\section*{Bottom-to-top growth ratio in a silicon trench}

\subsection*{The problem}

\textbf{Lecturer.} A long, straight trench in silicon has vertical walls, a flat floor, width $w=1\,\mu\mathrm{m}$ and depth $H=10\,\mu\mathrm{m}$. It is filled from trichlorosilane, diluted in hydrogen, by the net reaction
\begin{equation}
\mathrm{SiHCl_{3}+H_{2}\longrightarrow Si+3HCl}.
\label{eq:reaction}
\end{equation}
The temperature is $T=1200\,\mathrm{K}$, and the partial pressure of trichlorosilane at the mouth is $p=20\,\mathrm{Pa}$. Three parameters are assumed: a surface rate constant $k=50\,\mathrm{cm/s}$, an effective diffusivity along the trench $D=2\,\mathrm{cm^2/s}$, and a number density of atoms in the grown solid $n=50\,\mathrm{nm^{-3}}$. The numerical results belong to this model, which has four premises.

\begin{enumerate}
\item The gas is ideal and isothermal. The precursor moves by Fick's law with constant $D$, without bulk flow.
\item Its number density $C$ is uniform across the width and depends on the depth $z$, measured downward from the mouth. It is held at $C_0$ at $z=0$; its value at the floor, $z=H$, is called $C_b$.
\item Walls and floor consume $kC$ molecules per unit area and time, with the same $k$. Each molecule leaves one silicon atom, so a surface advances at the rate $G=kC/n$.
\item The profile is steady, and the trench has its initial rectangular shape.
\end{enumerate}

There are four tasks.

(a) Derive and evaluate the ratio $S=G_b/G_0$ of the growth rate at the floor to that at the mouth.

(b) Find both rates and the share of the incoming precursor that the floor consumes.

(c) Find the largest $k$ that gives $S\ge 0.95$ at the same $D$, and the partial pressure that then restores the original $G_0$.

(d) Let hydrogen chloride reverse reaction \eqref{eq:reaction}, removing $k_eC_e$ silicon atoms per unit area and time, where $C_e$ is its number density. With the assumed values $k_e=10\,\mathrm{cm/s}$ and $D_e=4\,\mathrm{cm^2/s}$ for its rate constant and diffusivity, find $S$ again for the original $k$.

\subsection*{(a) The ratio}

\textbf{Student.} This looks like one line to me. By premise 3, $S=C_b/C_0$. Diffusion delivers $D(C_0-C_b)/H$, the floor takes $kC_b$, and equating the two gives $S=1/(1+kH/D)$. In micrometres and microseconds,
\begin{equation}
\frac{kH}{D}=\frac{(0.500\,\mu\mathrm{m}/\mu\mathrm{s})(10\,\mu\mathrm{m})}{200\,\mu\mathrm{m}^2/\mu\mathrm{s}}=0.0250,
\end{equation}
so $S=0.976$. What is wrong with that?

\textbf{Lecturer.} Your balance sends the same flux through every depth, so it describes a trench with inert walls. Per unit length of trench, each of the two walls offers an area $H$ and the floor an area $w$. With the aspect ratio $A=H/w=10$, you have left out $r=2H/w=20$ times as much reacting surface as you kept.

Take the slice between $z$ and $z+dz$. Per unit length of trench, molecules pass downward at the rate $-wD\,dC/dz$, so the slice gains $wD\,(d^2C/dz^2)\,dz$ by diffusion. Its two walls remove $2kC\,dz$. In the steady state gain and loss are equal:
\begin{equation}
wD\,\frac{d^2C}{dz^2}=2kC.
\label{eq:balance}
\end{equation}

\textbf{Student.} Then the floor is a dead end, and I should set the gradient to zero there.

\textbf{Lecturer.} A zero gradient means zero flux, and a floor that receives nothing cannot grow. The flux that arrives must equal the flux that reacts, so the boundary conditions are
\begin{equation}
C(0)=C_0,\qquad -D\left.\frac{dC}{dz}\right|_{z=H}=kC_b.
\label{eq:bc}
\end{equation}
Introduce the scaled height above the floor, $\xi=1-z/H$. The balance and the floor condition become
\begin{equation}
\frac{d^2C}{d\xi^2}=P^2C,\qquad
\left.\frac{dC}{d\xi}\right|_{\xi=0}=\frac{kH}{D}\,C_b,\qquad
P^2=\frac{2kH^2}{Dw}.
\label{eq:scaled}
\end{equation}
Thus $P^2$ is your parameter $kH/D$ multiplied by the area ratio $r$. The general solution is $a\cosh P\xi+b\sinh P\xi$. Its value at the floor gives $a=C_b$, and its slope there gives $bP=(kH/D)C_b$. Hence
\begin{equation}
C=C_b\,(\cosh P\xi+\beta\sinh P\xi),\qquad
\beta=\frac{kH}{DP}=\frac{P}{r}.
\label{eq:profile}
\end{equation}
At the mouth, $\xi=1$, this must equal $C_0$, and therefore
\begin{equation}
S=\frac{C_b}{C_0}=\frac{1}{\cosh P+\dfrac{kH}{DP}\sinh P}.
\label{eq:ratio}
\end{equation}
Switching off the walls means letting $P\to0$ at fixed $kH/D$. Then $\sinh P/P\to1$, and your formula returns.

\textbf{Student.} With the walls switched on I get
\begin{equation}
P^2=\frac{2kH^2}{Dw}=\frac{(1\,\mu\mathrm{m}/\mu\mathrm{s})(10\,\mu\mathrm{m})^2}{(200\,\mu\mathrm{m}^2/\mu\mathrm{s})(1\,\mu\mathrm{m})}=0.500.
\end{equation}
Numerator and denominator both carry $\mu\mathrm{m}^3/\mu\mathrm{s}$, so $P=0.707$ and $\beta=0.0354$ are pure numbers, and
\begin{equation}
S=\frac{1}{1.2606+0.0271}=0.777.
\end{equation}
The second term is much smaller than the first. My zero gradient would not have changed much.

\textbf{Lecturer.} It would give $1/\cosh P=0.793$. That exceeds the result of Eq.~\eqref{eq:ratio} by the fraction $\beta\tanh P$, here 2.2\,\%. Since $\beta=P/r$, this fraction grows at fixed $P$ as the aspect ratio falls.

\textbf{Student.} I still object to the second premise. The walls cannot be fed unless there is a gradient across the trench, and you have set it to zero.

\textbf{Lecturer.} We can calculate that variation if we let the same $D$ act across the trench. With $x$ measured from the midplane, the steady density then obeys Laplace's equation in $x$ and $z$. Its symmetric modes are $\cos(qx)\exp(\pm qz)$. With $\theta=qw/2$, the wall condition $-D\,\partial C/\partial x=kC$ at $x=w/2$ requires
\begin{equation}
\theta\tan\theta=\frac{kw}{2D}=\beta^2.
\end{equation}
The lowest root is $\theta=0.0353$. In this mode the density at the wall lies below that at the midplane by the fraction $1-\cos\theta$, or 0.062\,\%. Its exponent over the full depth is $r\theta=0.70696$, against $P=0.70711$ from the second premise. The higher roots exceed $\pi$, so the modes that they describe fall by a factor $e$ within less than $w/(2\pi)$ of the mouth.

\subsection*{(b) The rates and the floor's share}

\textbf{Student.} The ideal gas law, with Boltzmann's constant $k_B$, gives
\begin{equation}
C_0=\frac{p}{k_BT}=\frac{20\,\mathrm{Pa}}{k_B\,(1200\,\mathrm{K})}=1207\,\mu\mathrm{m}^{-3}.
\end{equation}
Multiplying by $k$ gives the reacting flux at the mouth, and dividing that by $n$ gives the rate:
\begin{equation}
G_0=\frac{kC_0}{n}=12.1\,\mathrm{nm/s},\qquad
G_b=SG_0=9.37\,\mathrm{nm/s}.
\end{equation}
Does this mean that the fraction $S$ of the incoming precursor ends up on the floor?

\textbf{Lecturer.} No, $S$ compares rates per unit area. For the share we need the net inflow per unit length of trench, $Q=-wD\,dC/dz$ at $z=0$. From Eq.~\eqref{eq:profile} and the identity $wDP/H=2kH/P$,
\begin{equation}
Q=\frac{2kHC_b}{P}\,(\sinh P+\beta\cosh P).
\end{equation}
The walls consume
\begin{equation}
2k\int_0^H C\,dz=\frac{2kHC_b}{P}\,\bigl[\sinh P+\beta(\cosh P-1)\bigr].
\end{equation}
The difference is $2kHC_b\beta/P=kwC_b$, which is what the floor consumes, so the molecules are all accounted for. The floor's share is
\begin{equation}
f=\frac{kwC_b}{Q}=\frac{\beta}{\sinh P+\beta\cosh P}=4.35\,\%.
\end{equation}
It is smaller than the floor's share of the area, $1/(r+1)=4.76\,\%$, because the density falls all the way from the mouth to the floor.

\textbf{Student.} But the walls are moving inward by nanometres every second. How can you call the profile steady?

\textbf{Lecturer.} Compare the time in which the gas adjusts with the time in which the shape changes. At fixed geometry, a departure $u(z,t)$ from the steady profile obeys $\partial_tu=D\,\partial_z^2u-(2k/w)u$, with $u=0$ at the mouth and $-D\,\partial_zu=ku$ at the floor. Multiply by $u$ and integrate by parts:
\begin{equation}
\frac{1}{2}\frac{d}{dt}\int_0^Hu^2\,dz=-D\int_0^H(\partial_zu)^2\,dz-k\,u(H,t)^2-\frac{2k}{w}\int_0^Hu^2\,dz.
\end{equation}
The first two terms on the right cannot be positive. The root-mean-square departure therefore decays at least as fast as $\exp(-t/\tau)$, with $\tau=w/(2k)=1\,\mu\mathrm{s}$. At their initial rate, the walls at the mouth would need $t_c=w/(2G_0)=41.4\,\mathrm{s}$ to meet. The ratio $\tau/t_c$ equals $C_0/n$, the density of the precursor relative to that of the solid, and is 2.4 × 10⁻⁸ here.

\textbf{Student.} Then may I use the same $S$ until the trench closes?

\textbf{Lecturer.} No, because Eq.~\eqref{eq:balance} was written for a width that is independent of depth. The gap initially shrinks at $2G_0=24.1\,\mathrm{nm/s}$ at the mouth and at $2G_b=18.7\,\mathrm{nm/s}$ at the foot of the walls. The mouth thus becomes narrower than the foot, the difference growing at $2G_0(1-S)=5.39\,\mathrm{nm/s}$. Equation~\eqref{eq:ratio} gives the rate at which this overhang starts to form.

\subsection*{(c) Meeting the target}

\textbf{Student.} To reduce the overhang I would lower the partial pressure. Slower growth should leave more time for diffusion.

\textbf{Lecturer.} Diffusive supply and consumption are both proportional to the density, so at fixed $k$ and $D$ they fall by the same factor. Accordingly, $C_0$ does not appear in Eq.~\eqref{eq:ratio}. To raise $S$ in a given trench you must lower $k/D$. Put $\beta=P/r$ and expand:
\begin{equation}
\frac1S=\cosh P+\frac{P}{r}\sinh P
=1+\left(\frac{1}{2!}+\frac{1}{r}\right)P^2+\left(\frac{1}{4!}+\frac{1}{3!}\,\frac{1}{r}\right)P^4+\cdots
\label{eq:series}
\end{equation}
Every coefficient is positive, so $S$ falls monotonically with $P$, and the target $S_*=0.95$ fixes a single largest value $P_*$.

\textbf{Student.} The $P^2$ term equals $(A+1)kH/D$. If I stop there, I find
\begin{equation}
k_1=\frac{D}{H(A+1)}\left(\frac1{S_*}-1\right)=9.57\,\mathrm{cm/s}.
\end{equation}
Why should I solve a transcendental equation as well?

\textbf{Lecturer.} The terms you dropped are positive, so $k_1$ is an upper bound and itself misses the target. Solving the unexpanded Eq.~\eqref{eq:series} numerically with $S=S_*$ gives $P_*=0.308$, and so
\begin{equation}
k_*=\frac{DwP_*^2}{2H^2}=9.49\,\mathrm{cm/s}.
\end{equation}
Your estimate is 0.87\,\% too high.

The curve from your truncated series almost coincides with the full result down to the target, and rises visibly above it only at larger $k$. The figure shows both as $S$ against $k$, at fixed $w=1\,\mu\mathrm{m}$, $H=10\,\mu\mathrm{m}$ and $D=2\,\mathrm{cm^2/s}$, together with your first formula, $1/(1+kH/D)$. That formula leaves out the walls and would wrongly allow rate constants up to 105 cm/s.

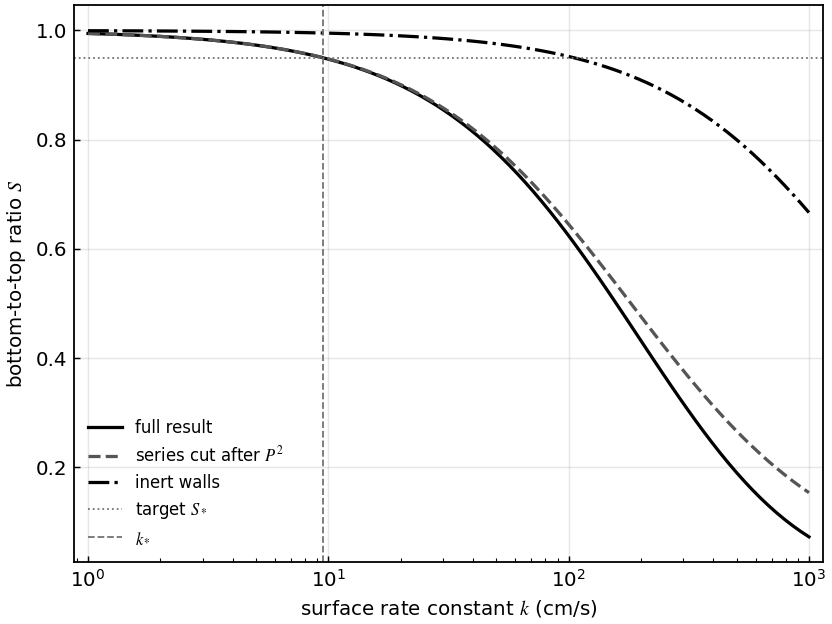

\textbf{Student.} That is a rate constant smaller by a factor of 5.27. So the better ratio costs growth rate after all.

\textbf{Lecturer.} It does at fixed pressure. But $G_0=kp/(nk_BT)$ depends on the product $kp$, whereas $S$ contains no $p$. At the same temperature, with $k_*$ and $D$ taken as independent of the partial pressure, the choice
\begin{equation}
p_*=p\,\frac{k}{k_*}=105\,\mathrm{Pa}
\end{equation}
restores $G_0=12.1\,\mathrm{nm/s}$ and gives $G_b=11.5\,\mathrm{nm/s}$.

\subsection*{(d) Etching by the product}

\textbf{Student.} Each deposited atom releases three molecules of hydrogen chloride. If they etch, they should hold the mouth open and improve the ratio. And with two coupled species, your formula must be lost.

\textbf{Lecturer.} Let hydrogen chloride obey the first, second and fourth premises with its own diffusivity and a fixed density at the mouth. In premise 3, replace $kC$ by the net deposition flux
\begin{equation}
J=kC-k_eC_e,
\end{equation}
taken to be positive at the mouth, so that $G=J/n$. Each net deposited atom uses one precursor molecule and releases three of hydrogen chloride. With primes for $d/dz$, the balances on the slice and at the floor are
\begin{equation}
DC''=\frac{2}{w}J,\qquad D_eC_e''=-\frac{6}{w}J,
\end{equation}
\begin{equation}
-DC'(H)=J(H),\qquad -D_eC_e'(H)=-3J(H).
\end{equation}
Now form $J''=kC''-k_eC_e''$, and likewise $J'$ at the floor:
\begin{equation}
wDJ''=2k_{\mathrm{eff}}J,\qquad -DJ'(H)=k_{\mathrm{eff}}J(H),\qquad
k_{\mathrm{eff}}=k+3k_e\frac{D}{D_e}.
\end{equation}
These are Eqs.~\eqref{eq:balance} and \eqref{eq:bc} with $J$ in place of $C$ and $k_{\mathrm{eff}}$ in place of $k$. The ratio $S=J(H)/J(0)$ is therefore given by Eq.~\eqref{eq:ratio} with $k_{\mathrm{eff}}$ throughout, including in $P$.

\textbf{Student.} Then
\begin{equation}
k_{\mathrm{eff}}=50\,\mathrm{cm/s}+(30\,\mathrm{cm/s})\,\frac{2\,\mathrm{cm^2/s}}{4\,\mathrm{cm^2/s}}=65\,\mathrm{cm/s},
\end{equation}
which gives $P=0.806$ and $S=0.725$. That is lower than the 0.777 without etching. Where did my argument fail?

\textbf{Lecturer.} You placed the etching at the mouth. The combination $3DC+D_eC_e$ has zero second derivative by the slice balances and zero slope at the floor, so it is constant along the trench. Hence
\begin{equation}
C_e(z)-C_e(0)=\frac{3D}{D_e}\,\bigl[C_0-C(z)\bigr].
\end{equation}
Hydrogen chloride accumulates where the precursor is depleted. In this model, with both reactions of first order, the floor has the slowest deposition and the fastest etching, and both lower the bottom-to-top ratio.